# How long can a gate be before its electrons lag?

When a silicon transistor switches off, the electrons under its gate drain out at both ends. Until they thin out, they keep refilling defects at the silicon surface. This room-temperature estimate assumes a mobility of 400 cm²/Vs and a gate voltage falling 5 V in 200 ns.

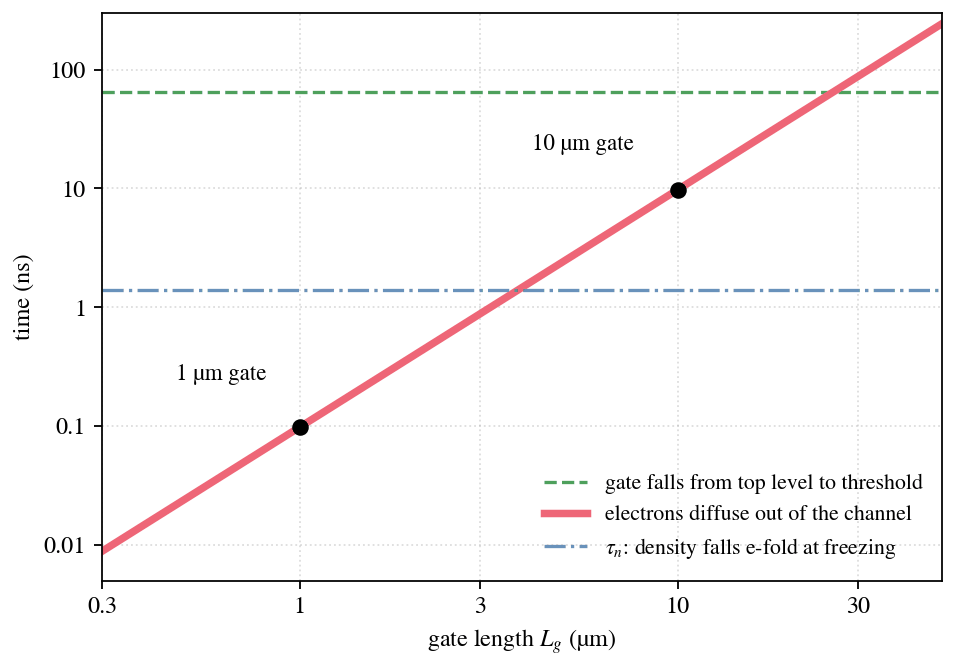

## The clock that matters

The green line is the time the gate takes to reach threshold, where the electron layer should have nearly vanished. The blue line is stricter: around the moment when refilling stops, the electron density should fall by a factor $e$ in this time.

At 1 µm, the solid line runs more than ten times below the blue one. The lag is negligible: mid-channel density is less than 10% too high. The 10 µm point sits between the two horizontal lines, comfortably fast by the green clock but about seven times too slow by the blue. Mid-channel then holds over ten times the electrons it should, and defects go on being refilled for longer.

The changeover lies where the solid line crosses the blue. Judging by green instead would overstate the permissible length. The two clocks differ almost 50-fold, and draining time grows as length squared, so the error is $\sqrt{50}\approx7$-fold.